# Frozen-in metal in a wafer with few bulk sinks: dropping the single capture rate

## The result with one capture rate

I write $\beta = 1/k_BT$ and let it rise at a constant rate $a>0$, so that $\beta=\beta_0+at$. The solubility and the capture rate are

$$C_{eq}=A\,e^{-E_s\beta},\qquad k=k_0\,e^{-E_d\beta},$$

with positive constants $A$, $k_0$, $E_s$ and $E_d$, and I abbreviate $s=E_s/E_d$. The dissolved concentration $c$ starts saturated, $c(0)=C_{eq}(0)$, and obeys

$$\frac{dc}{dt}=-k\,(c-C_{eq}).\tag{1}$$

By the final level I mean the limit $t\to\infty$, in which $C_{eq}$ vanishes.

The excess $w=c-C_{eq}$ starts at zero and obeys $dw/dt=-kw-dC_{eq}/dt$. The falling solubility is therefore a source: each drop $|dC_{eq}|$ releases that much excess. Of the excess released at time $t$, the fraction $e^{-u}$ is still dissolved at the end, where

$$u(t)=\int_t^\infty k\,dt'=\frac{k(t)}{aE_d}\tag{2}$$

is the capture exposure that remains. It falls from $u_0=k(0)/aE_d$ to zero. Eliminating $\beta$ between the solubility and (2) gives

$$C_{eq}=c_*u^s,\qquad c_*=A\left(\frac{aE_d}{k_0}\right)^s.$$

I add up the surviving parts of all the releases and get the final level

$$c_f=\int e^{-u}\,dC_{eq}=c_*\int_0^{u_0}s\,u^{s-1}e^{-u}\,du.\tag{3}$$

Fast early capture means that $u_0$ is large enough for me to move the upper limit to infinity. With $s\,\Gamma(s)=\Gamma(1+s)$ the level is then

$$c_\infty=A\,\Gamma(1+s)\left(\frac{aE_d}{k_0}\right)^s.\tag{4}$$

The share of (4) that comes from beyond $u_0$ is $Q=\Gamma(s,u_0)/\Gamma(s)$, where $\Gamma(s,u_0)$ is the upper incomplete gamma function. Thus $c_f=(1-Q)\,c_\infty$, and I keep $Q\ll1$ as a premise throughout.

## Where the single rate enters

The assumption I examine is that one rate $k$ removes all of the excess, wherever in the wafer it sits. It enters at one step, the survival fraction $e^{-u}$ in (3).

To see what that step presupposes, I give the metal a position. The wafer fills $0<x<L$, and the metal diffuses with $D=D_0e^{-E_d\beta}$. The bulk sinks are dilute spheres of fixed radius $r$ and uniform number density $N$, each holding the concentration at its surface at $C_{eq}$. I treat them as a continuum with Smoluchowski's quasi-stationary capture rate,

$$k=4\pi NrD=\kappa^2D,\qquad \kappa^2=4\pi Nr,$$

so that $k_0=\kappa^2D_0$. The excess then obeys

$$\frac{\partial w}{\partial t}=D\,\frac{\partial^2w}{\partial x^2}-\kappa^2D\,w-\frac{dC_{eq}}{dt}.\tag{5}$$

If no metal crosses the faces, a uniform start stays uniform, the diffusion term vanishes, and (5) reduces to (1). In this model the single rate is therefore the assumption that the two faces take up no metal.

I drop it by making the faces sinks of the same kind as the spheres: $w=0$ at $x=0$ and $x=L$. Equation (5) has two lengths, the thickness $L$ and the capture length $1/\kappa$. Their ratio

$$\lambda=\kappa L=L\sqrt{4\pi Nr}$$

decreases as the bulk sinks become fewer.

## The final level with absorbing faces

The diffusivity multiplies both terms that act on $w$ in (5), so I can absorb it into the clock. I define

$$\tau(t)=\int_t^\infty D\,dt'=\frac{D(t)}{aE_d},\qquad u=\kappa^2\tau.$$

A unit excess released uniformly at time $t$ ends as the profile $e^{-\kappa^2\tau}U(x,\tau)$. Here $U$ solves $\partial U/\partial\tau=\partial^2U/\partial x^2$, with $U=1$ at $\tau=0$ and $U=0$ on the faces. Expanding the initial value in the modes $\sin(n\pi x/L)$ and averaging over the thickness, I find the mean of $U$ to be

$$S(\tau)=\sum_{n\ \mathrm{odd}}g_n\,e^{-n^2\pi^2\tau/L^2},\qquad g_n=\frac{8}{n^2\pi^2}.\tag{6}$$

The weights $g_n$ add up to one, and $S$ falls monotonically from one to zero.

By Duhamel's principle for the linear equation (5), the thickness average $\bar c_f$ of the final level is (3) with $e^{-u}$ replaced by $e^{-u}S(u/\kappa^2)$. With fast early capture, its ratio to the single-rate result is

$$R=\frac{\bar c_f}{c_\infty}=\int_0^\infty p(u)\,S(u/\kappa^2)\,du,\qquad p(u)=\frac{u^{s-1}e^{-u}}{\Gamma(s)}.\tag{7}$$

The weight $p$ is normalised to one. It is the distribution, over the exposure at release, of the metal that would stay dissolved if the faces took up none. Because $S$ decreases, it suppresses the range beyond $u_0$ more than the range below, so the share of (7) that lies beyond $u_0$ is at most $Q$. The premise of fast early capture thus carries over with the same bound.

I insert (6) and use $\int_0^\infty p(u)\,e^{-yu}\,du=(1+y)^{-s}$ on each term:

$$R=\sum_{n\ \mathrm{odd}}\frac{8}{n^2\pi^2}\left(1+\frac{n^2\pi^2}{\lambda^2}\right)^{-s}.\tag{8}$$

Multiplying by (4) gives

$$\bar c_f=A\,\Gamma(1+s)\left(\frac{aE_d}{D_0}\right)^s\sum_{n\ \mathrm{odd}}g_n\left(\kappa^2+\frac{n^2\pi^2}{L^2}\right)^{-s}.\tag{9}$$

Each mode freezes according to (4) with its own capture rate, $D(\kappa^2+n^2\pi^2/L^2)$. All these rates share the activation energy $E_d$, so the factor $a^s$ comes out of the sum. The correction $R$ is a function of $s$ and $\lambda$ and does not depend on the cooling rate.

## The first correction

For large $\lambda$ I cannot expand (8) term by term in $1/\lambda^2$: the factor $n^2$ cancels the decay of $g_n$, and the sum for the first coefficient diverges. I go back to (7) and use the form of $U$ built from images, which suits small $\tau/L^2$:

$$U=1-\sum_{m=0}^\infty(-1)^m\left[\operatorname{erfc}\frac{mL+x}{2\sqrt\tau}+\operatorname{erfc}\frac{(m+1)L-x}{2\sqrt\tau}\right].$$

Every term solves the diffusion equation, and on either face the sum telescopes to one, so that $U=0$ there. To average over $x$ I need

$$\operatorname{ierfc}z=\int_z^\infty\operatorname{erfc}y\,dy=\frac{e^{-z^2}}{\sqrt\pi}-z\operatorname{erfc}z,$$

which equals $1/\sqrt\pi$ at $z=0$. The average is

$$S=1-\frac{4}{L}\sqrt{\frac{\tau}{\pi}}+\frac{8\sqrt\tau}{L}\sum_{m=1}^\infty(-1)^{m+1}\operatorname{ierfc}\frac{mL}{2\sqrt\tau}.\tag{10}$$

The second term is the loss to two independent faces, each of which drains the equivalent of a layer $2\sqrt{\tau/\pi}$ thick. The sum accounts for the overlap of the two drained zones.

In (7) I have $\sqrt\tau/L=\sqrt u/\lambda$, and the mean of $\sqrt u$ under $p$ is $\Gamma(s+\tfrac12)/\Gamma(s)$. The first two terms of (10) therefore give

$$\boxed{\;\bar c_f=c_\infty\,(1-\varepsilon+\delta),\qquad \varepsilon=\frac{4}{\sqrt\pi}\,\frac{\Gamma(s+\tfrac12)}{\Gamma(s)}\,\frac{1}{\kappa L}\;}\tag{11}$$

where $\delta$ is the average of the overlap term. The first correction lowers the level and grows as $N^{-1/2}$ when sinks are removed. It removes as much metal as emptying a layer of thickness

$$\ell=\frac{\varepsilon L}{2}=\frac{2}{\sqrt\pi}\,\frac{\Gamma(s+\tfrac12)}{\Gamma(s)}\,\frac1\kappa$$

under each face.

To bound $\delta$, I note that the sum in (10) alternates with decreasing terms, so it lies between zero and its first term. In that term $\operatorname{ierfc}z<e^{-z^2}/\sqrt\pi$, with $z=\lambda/2\sqrt u$. The integral representation of the modified Bessel function $K_\nu$ then gives

$$0<\delta<B=\frac{8}{\sqrt\pi\,\lambda\,\Gamma(s)}\int_0^\infty u^{s-1/2}e^{-u-\lambda^2/4u}\,du=\frac{16\,(\lambda/2)^{s+1/2}}{\sqrt\pi\,\lambda\,\Gamma(s)}\,K_{s+1/2}(\lambda).\tag{12}$$

At large $\lambda$ this bound falls as $\lambda^{s-1}e^{-\lambda}$. The expansion of $R$ in powers of $1/\lambda$ consequently has no term after $\varepsilon$.

## When the first correction is not small

Once $\varepsilon$ exceeds one, $1-\varepsilon$ is negative and I need the full sum (8). Its terms are positive, its weights add up to one, and the factor multiplying $g_n$ is largest for $n=1$. For every $\lambda$ it follows that

$$\frac{8}{\pi^2}R_1<R<R_1,\qquad R_1=\left(1+\frac{\pi^2}{\lambda^2}\right)^{-s}.\tag{13}$$

The upper bound is what (4) gives if I add the slowest face rate to the bulk rate, replacing $k_0$ by $D_0(\kappa^2+\pi^2/L^2)$. That replacement overestimates the level by a factor smaller than $\pi^2/8$. Its expansion begins $1-s\pi^2/\lambda^2$, so it misses the $1/\lambda$ term of (11).

As $N\to0$ the single-rate formula (4) diverges as $N^{-s}$, whereas (9) rises monotonically to a finite value. Since the sum of $n^{-2-2s}$ over odd $n$ is $(1-2^{-2-2s})\,\zeta(2+2s)$, with $\zeta$ the Riemann zeta function, that value is

$$c_{\mathrm{face}}=A\,\Gamma(1+s)\left(\frac{aE_dL^2}{\pi^2D_0}\right)^s\frac{8}{\pi^2}\left(1-2^{-2-2s}\right)\zeta(2+2s).\tag{14}$$

In this limit fast early capture refers to the slowest mode, and $Q$ is to be evaluated at the exposure $\pi^2\tau(0)/L^2$.

For a face that absorbs imperfectly, with an outward flux $vw$ and $v\ge0$, I use the comparison principle for parabolic equations. The source in (5) is positive, so $w\ge0$, and the solution lies between those for absorbing and for closed faces. With fast early capture its final mean level lies between $Rc_\infty$ and $c_\infty$, which makes $1-R$ the largest reduction such faces can produce.

## Size in a model of nickel in a wafer

I represent the nickel by a model solute with assumed round parameters: $E_s$ = 1.7 eV, $A$ = 10²⁴ cm⁻³, $E_d$ = 0.5 eV and $D_0$ = 2 × 10⁻³ cm²/s. The sinks have an assumed radius of 100 nm and the assumed densities 10⁷, 3 × 10⁷, 10⁸ and 10⁹ cm⁻³. All the results below belong to this model and are not measured properties of nickel or of a wafer material.

The wafer is 0.775 mm thick. It starts saturated at $T_0$ = 1100 K, where the model solubility is 1.63 × 10¹⁶ cm⁻³, and its initial cooling rate is 0.1 K/s. This fixes $a=|dT/dt|_0/k_BT_0^2$ at 9.59 × 10⁻⁴ eV⁻¹ s⁻¹. The exponent is $s$ = 3.4, and (11) gives $\varepsilon\lambda$ = 4.01.

I first check the premise that I kept. At the lowest density in the table, $u_0$ = 26.8 and $Q$ = 2.2 × 10⁻⁹; higher densities have larger $u_0$ and smaller $Q$. With no bulk sinks the slowest mode has an initial exposure of 35.1, which gives $Q$ = 1.1 × 10⁻¹².

In the table, $c_\infty$ comes from (4), $\varepsilon$ from (11) and $R$ from (8).

| $N$ (cm⁻³) | $\lambda$ | $\varepsilon$ | $1-\varepsilon$ | $R$ | $c_\infty$ (cm⁻³) | $\bar c_f$ (cm⁻³) |
|---|---|---|---|---|---|---|
| 10⁹ | 27.5 | 0.146 | 0.854 | 0.854 | 3.63 × 10⁵ | 3.10 × 10⁵ |
| 10⁸ | 8.69 | 0.462 | 0.538 | 0.540 | 9.12 × 10⁸ | 4.93 × 10⁸ |
| 3 × 10⁷ | 4.76 | 0.843 | 0.157 | 0.237 | 5.47 × 10¹⁰ | 1.30 × 10¹⁰ |
| 10⁷ | 2.75 | 1.46 | −0.460 | 0.0472 | 2.29 × 10¹² | 1.08 × 10¹¹ |

The first correction reaches one tenth at $N$ = 2.1 × 10⁹ cm⁻³ and is larger at every lower density. At 10⁸ cm⁻³ it takes 46.2 % off the single-rate level, the equivalent of an empty layer 0.179 mm thick under each face. The remainder there is $\delta$ = 0.0021, within the bound $B$ = 0.017 and less than a hundredth of $\varepsilon$. Adding the slowest face rate to the bulk rate would give $R_1$ = 0.658, further from the full value 0.540 than $1-\varepsilon$ is.

At 10⁷ cm⁻³ the first correction exceeds one, and the full sum shows that (4) is too high by a factor of 21.2. The single-rate level there even exceeds $c_{\mathrm{face}}$ = 7.46 × 10¹¹ cm⁻³, the level that the absorbing faces reach with no bulk sinks at all.

The sink density $N$ varies in the figure, which compares the full sum $R$ with $1-\varepsilon$ and $R_1$ at fixed $s$ = 3.4, $r$ = 100 nm and $L$ = 0.775 mm. The first correction follows the full sum closely down to about 10⁸ cm⁻³, then falls below it and gives a negative level under 2.1 × 10⁷ cm⁻³. The estimate $R_1$ stays positive but lies above $R$ throughout, and it approaches one too quickly at high densities because it lacks the $1/\lambda$ term.

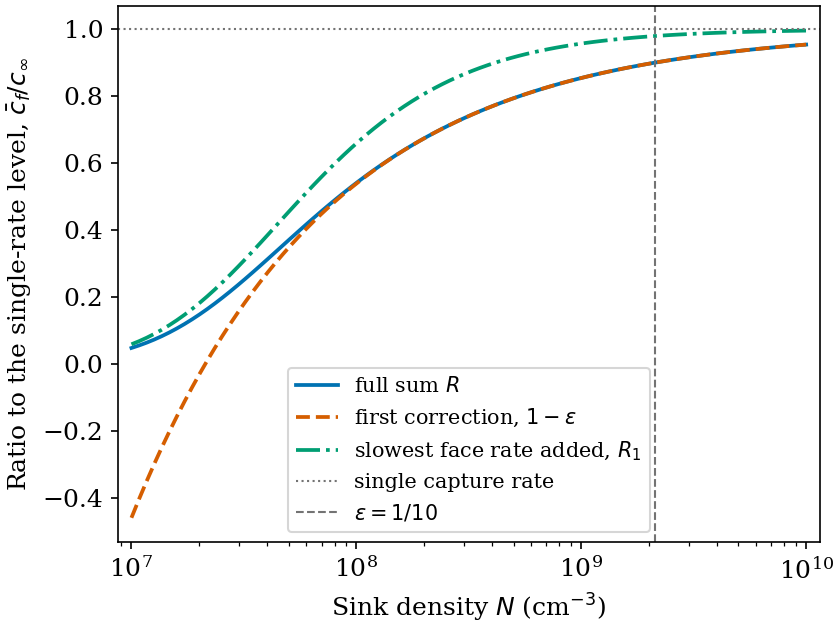

The faces also change how the level responds to added sinks. Writing $R(s,\lambda)$ for the sum (8) and differentiating (9) with respect to $\kappa^2\propto N$, I get

$$\frac{\partial\ln\bar c_f}{\partial\ln N}=-s\,\frac{R(s+1,\lambda)}{R(s,\lambda)},$$

in place of the single-rate value $-s$. In the model this slope is −2.99 at 10⁸ cm⁻³ and −1.47 at 10⁷ cm⁻³. The response to the cooling rate keeps the form it has in (4): by (9), halving $a$ divides the frozen-in level by $2^s$ = 10.6 at each of these sink densities.